# Quadratic field coefficient of paraelectric permittivity

## Result

Let a paraelectric have one polarization component $P$ along the macroscopic field $E\ge0$, with

$$E=\frac{P}{\varepsilon_0\chi}+bP^3,\qquad \chi>0,\; b>0 .$$

The differential susceptibility $\chi_d=\varepsilon_0^{-1}\,dP/dE$ has the limits

$$\chi_d\simeq\chi\left[1-3b(\varepsilon_0\chi)^3E^2\right]\quad(E\ll E_0),\qquad \chi_d\simeq\frac{1}{3\varepsilon_0 b^{1/3}E^{2/3}}\quad(E\gg E_0),$$

with $E_0=b^{-1/2}(\varepsilon_0\chi)^{-3/2}$. Since the relative differential permittivity is $1+\chi_d$, its coefficient of $E^2$ is $-3b\varepsilon_0^3\chi^4$.

## One-coordinate model

Each cell of volume $V$ has one polar displacement $u$ with effective charge $q$, so $P=qu/V$. At fixed temperature, $u$ minimizes the free energy per cell

$$G(u)=\tfrac12ku^2+\tfrac14gu^4-quE,\qquad k,g>0 .$$

The condition $G'(u)=0$ reads $ku+gu^3=qE$. Substituting $u=PV/q$ gives the stated field law with

$$\chi=\frac{q^2}{\varepsilon_0kV},\qquad b=\frac{gV^3}{q^4}.$$

Because $G''=k+3gu^2>0$, the minimum is unique. Its closed form is

$$P=\frac{2P_0}{\sqrt3}\sinh\theta,\qquad \theta=\frac13\operatorname{arsinh}\frac{3\sqrt3\,E}{2E_0},\qquad P_0=\frac{1}{\sqrt{b\varepsilon_0\chi}},$$

$$\chi_d=\frac{\chi}{2\cosh2\theta-1}.$$

## Numbers

The model represents KTaO₃ at 50 K. Its cubic cell edge is set to the compiled value 3.9885 Å (300 K; listed by Wikipedia), with $V=a^3$. The other parameters are assumed: an effective charge of 8 elementary charges, $k=$ 0.2 eV/Å² and $g=$ 50 eV/Å⁴. The results below therefore belong to the model.

They give $\chi=$ 913, $b=$ 7.58 × 10⁹ V m⁵/C³ and $E_0=$ 0.0158 V/nm. The coefficient of $E^2$ in the permittivity is −1.10 × 10⁷ nm²/V².

| $E$ (V/nm) | Limit used | $\chi_d$, closed form | $\chi_d$, limiting law | Deviation of the law (%) |
|---|---|---|---|---|
| 0.002 | low field | 872.0 | 868.8 | −0.37 |
| 0.5 | high field | 31.43 | 30.42 | −3.2 |

The deviation is the limiting law minus the closed form, divided by the closed form.

The susceptibility stays near its zero-field value $\chi$ at the weakest fields, then bends down and approaches the high-field law $\propto E^{-2/3}$ well above $E_0$. The plot shows the closed form and the high-field law against $E$ on logarithmic axes, with $k=$ 0.2 eV/Å², $g=$ 50 eV/Å⁴, an effective charge of 8 elementary charges and the cell edge of 3.9885 Å held fixed.

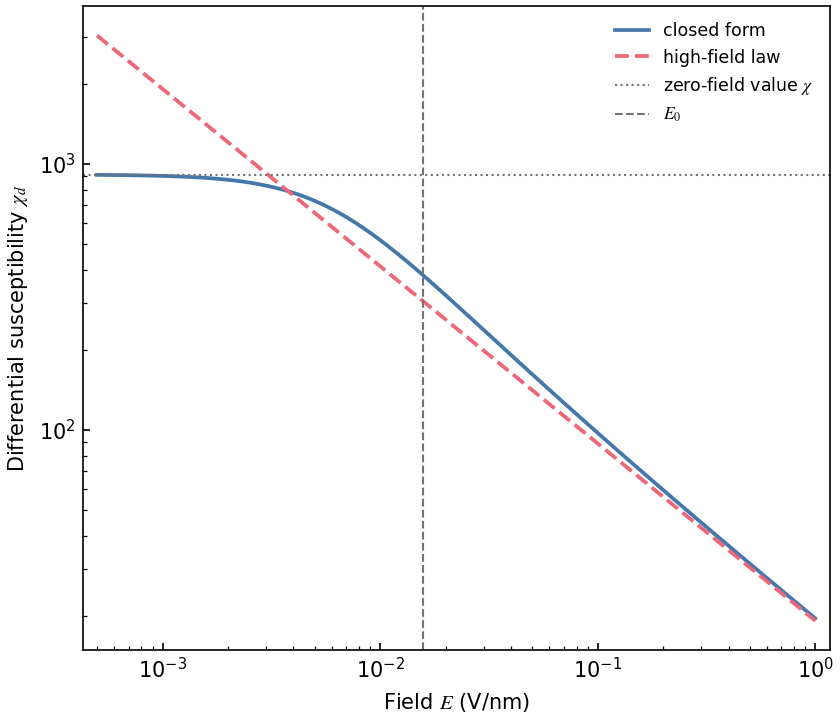

## Proof

Set $p=P/P_0$ and $f=E/E_0$. The field law becomes

$$f=p+p^3,\qquad \frac{\chi_d}{\chi}=\frac{dp}{df}=\frac1{1+3p^2}.$$

**Closed form.** Insert $p=(2/\sqrt3)\sinh\theta$ and use $\sinh3\theta=3\sinh\theta+4\sinh^3\theta$:

$$p+p^3=\frac{2}{3\sqrt3}\sinh3\theta=f .$$

This fixes $\theta$ as stated. Also $1+3p^2=1+4\sinh^2\theta=2\cosh2\theta-1$.

**Low field.** As $f\to0$, $p=f+O(f^3)$, hence

$$\frac{\chi_d}{\chi}=1-3f^2+O(f^4).$$

Since $f^2=b(\varepsilon_0\chi)^3E^2$, this is the quadratic law.

**High field.** As $f\to\infty$, $p^3(1+p^{-2})=f$ gives $p/f^{1/3}\to1$. Thus

$$\frac{\chi_d}{\chi}\simeq\frac{1}{3f^{2/3}}=\frac{E_0^{2/3}}{3E^{2/3}} .$$

With $E_0^{2/3}=b^{-1/3}/(\varepsilon_0\chi)$, the factor $\chi$ cancels and the high-field law follows. The one-coordinate model thus reproduces both general limits, with $\chi$ and $b$ expressed through $k$, $g$, $q$ and $V$.